SiH₃ versus Si on (211) steps: is the d contribution linear in V²?

I compare SiH₃ with bare Si at the step edges of a family of model transition metals with (211) surfaces. Adsorption energies ΔE are negative for binding. Each is a sum S + D: S is the sp part, fixed for each adsorbate across the family, and D is the d part. I take the squared coupling V² to the d states as proportional to the valence the central atom still lacks. With x_max = 4 for Si, SiH₃ has γV² where bare Si has V², and γ = (4 − 3)/4 = 1/4.

Where the assumption enters

If D is proportional to V² on each metal, then D(SiH₃) = γD(Si), and adding the sp parts gives

ΔE(SiH₃) = γΔE(Si) + ξ, ξ = S(SiH₃) − γS(Si).

The sp parts do not enter the slope. The step I want to test is the proportionality, which is second-order perturbation theory.

Dropping it

I use one effective adsorbate level, a distance Δ > 0 below one d level, with orthogonal orbitals. The adsorbate level starts full and the d level has filling f < 1 per spin. After coupling, the bonding state is full and the antibonding state has filling f. Summing the level shifts over both spins:

D = −(1 − f)[√(Δ² + 4V²) − Δ]
  = −2(1 − f)[V²/Δ − V⁴/Δ³ + …].

For SiH₃ I replace V² by γV². The first term cancels in the difference, leaving

D(SiH₃) − γD(Si) = −2(1 − f)γ(1 − γ)V⁴/Δ³ + ….

This depends on Δ, so it cannot be absorbed into a constant ξ.

Now let the metals differ in Δ alone, with V and f common to the family. Write s = V²/Δ² and w(k) = √(1 + 4ks). Dividing ∂D(SiH₃)/∂Δ by ∂D(Si)/∂Δ gives the local slope

m = γ · w(1)[w(1) + 1] / {w(γ)[w(γ) + 1]}
  = γ[1 + 3(1 − γ)s + …].

Since w(1) > w(γ), the slope exceeds γ. The filling has cancelled.

Size for SiH₃ and Si

I assume V = 1.5 eV for bare Si and a mid-family Δ = 5 eV, so s = 0.0900.

Slope from valence counting: 0.250
With the first correction: 0.301
From the full two-level formula: 0.296

The full formula raises the slope by 18%. For each eV by which ΔE(Si) changes near this Δ, the linear rule misses 46 meV of the change in ΔE(SiH₃).

Δ is varied in the plot of the local slope m, with V = 1.5 eV and γ = 1/4 held fixed. Both the full formula and the first correction lie above γ and approach it as Δ grows. Towards small Δ the first correction increasingly overshoots the full formula.

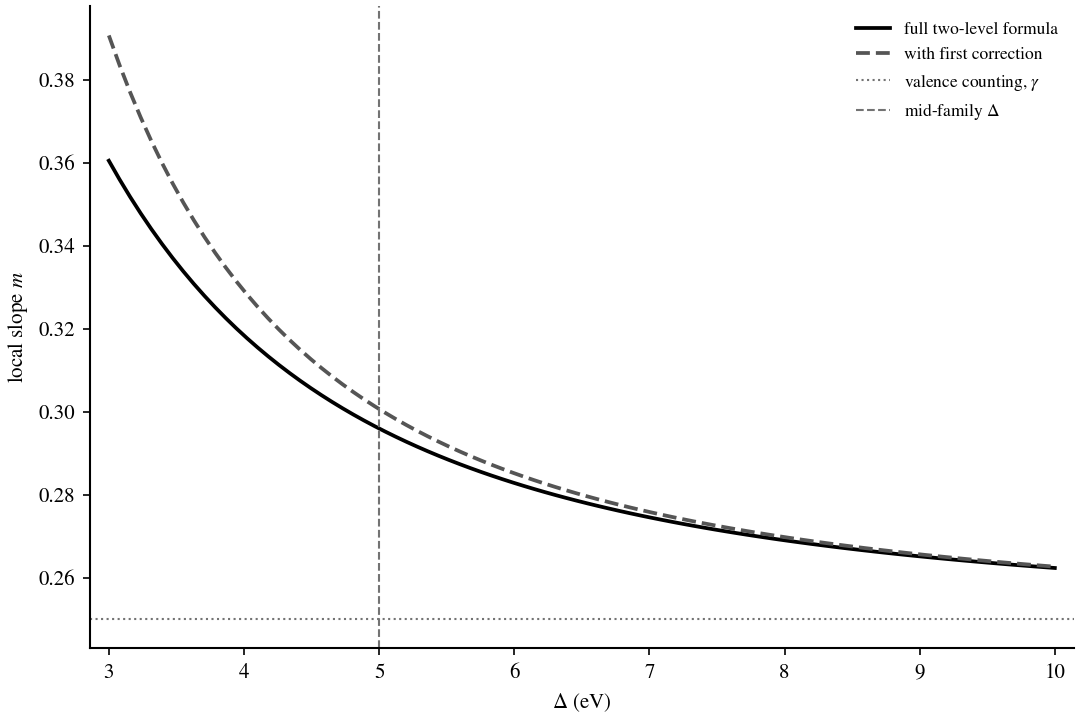

As a check over a finite range, I take two model metals with assumed Δ = 4 eV and 6 eV. The line through their two points has slope 0.299, also above 1/4.

What the correction hinges on

I put all of the coupling of bare Si into one level. Suppose instead that it is split over four independent, identical pairs of levels, each with V²/4, and that SiH₃ keeps one pair. Then D(Si) = 4D(SiH₃) at any V/Δ, and the slope is 1/4 without linearity in V². So the correction also depends on how the coupling is divided among pairs of levels.